**Kinetic decomposition of CoAl₂O₄ in an oxygen potential gradient**

**Problem**

A dense plate of semiconducting CoAl₂O₄ at T = 1500 K separates two gases with oxygen pressures p″ = 0.21 atm and p′ = 10⁻⁵ atm. For this model plate, assume a Gibbs energy ΔG_f = −30 kJ/mol for CoO + Al₂O₃ → CoAl₂O₄ and a constant ratio of cation diffusion coefficients g = D_Co/D_Al = 10.

(a) Find the critical oxygen potential difference and the corresponding lowest p′ at fixed p″.
(b) Can the plate reach a single-phase steady state?

**Premises**

- The cations are Co²⁺ and Al³⁺, and the oxygen sublattice is immobile.
- The electrochemical potential of electrons is uniform, and flux cross-terms are zero.
- The spinel is nearly stoichiometric. Temperature and total pressure are uniform.
- Both faces are in equilibrium with ideal oxygen gas, and no cations leave the plate.
- CoO and Al₂O₃ are the competing phases considered.

**Result**

With μ_O per mole of O atoms and Δ meaning the p″ face minus the p′ face, a single-phase steady state requires, for g ≠ 3/2,

|Δμ_O| ≤ Δμ_c = |ΔG_f| (2g + 1)/|2g − 3|.

**Proof**

1. *Fluxes.* Relative to the oxygen lattice, j_i = −(D_i c_i/RT) dη_i/dx, where η_i is the electrochemical potential of cation i. This equation defines D_i. Since the electron potential is uniform, dη_i = dμ_i, with μ_i the chemical potential of the neutral metal.

2. *Steady state.* Both faces move through the lattice at one velocity v. No cations cross them, so j_Co = c_Co v and j_Al = c_Al v. Hence

   g dμ_Co = dμ_Al.

3. *Oxide potentials.* From μ_CoO = μ_Co + μ_O and μ_Al₂O₃ = 2μ_Al + 3μ_O,

   g(dμ_CoO − dμ_O) = ½ dμ_Al₂O₃ − (3/2) dμ_O.

4. *Gibbs–Duhem relation.* For the spinel, dμ_CoO + dμ_Al₂O₃ = 0. Eliminating dμ_Al₂O₃ gives

   dμ_CoO = [(2g − 3)/(2g + 1)] dμ_O.

5. *Stability window.* Let u = μ_CoO − μ°_CoO, where ° marks the pure oxide. Spinel equilibrium gives μ_Al₂O₃ − μ°_Al₂O₃ = ΔG_f − u. Neither oxide is supersaturated if ΔG_f ≤ u ≤ 0, a window of width |ΔG_f|. Integrating step 4 across the plate and requiring |Δμ_CoO| ≤ |ΔG_f| gives the result. ∎

**Numbers**

(a) The critical difference is

Δμ_c = (30.0 kJ/mol)(2·10 + 1)/|2·10 − 3| = 37.1 kJ/mol.

Because μ_O = ½μ_O₂, Δμ_O = ½RT ln(p″/p′). The lowest permitted pressure is therefore

p′_c = p″ exp(−2Δμ_c/RT) = (0.21 atm) exp[−2(3.706 × 10⁴ J/mol)/((8.314 J/(mol K))(1500 K))] = 5.51 × 10⁻⁴ atm.

(b) The imposed difference is

Δμ_O = ½(8.314 J/(mol K))(1500 K) ln(0.21/10⁻⁵) = 62.1 kJ/mol.

This exceeds Δμ_c. By step 4, a single-phase steady state would need Δμ_CoO = 50.2 kJ/mol, which is wider than the stability window of 30.0 kJ/mol. The model plate therefore has no single-phase steady state.

Step 4 gives the Δμ_CoO required for a single-phase steady state, plotted here against g for T = 1500 K, p″ = 0.21 atm and p′ = 10⁻⁵ atm, with the limits ±|ΔG_f| for |ΔG_f| = 30.0 kJ/mol. The curve passes through zero at g = 3/2 and stays between the limits only in a range of g around this value. At the model plate's g = 10 it lies above the upper limit.

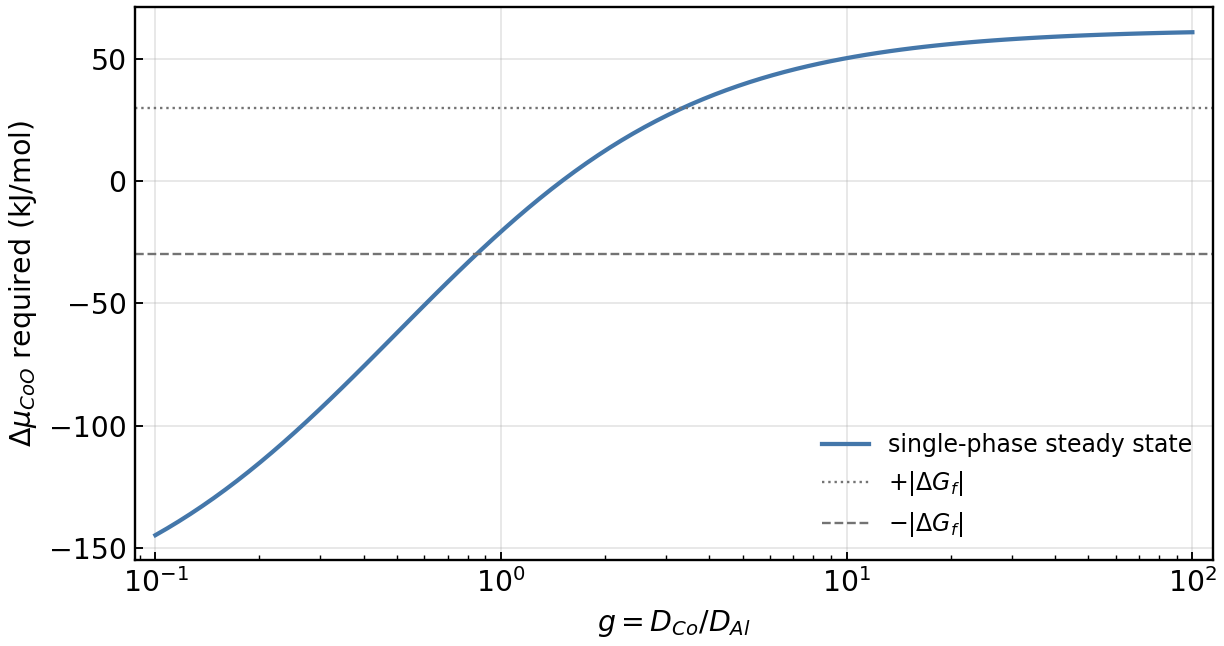

Since g > 3/2, u rises towards the high-pressure face. The driving force thus favours CoO at the p″ face and Al₂O₃ at the p′ face.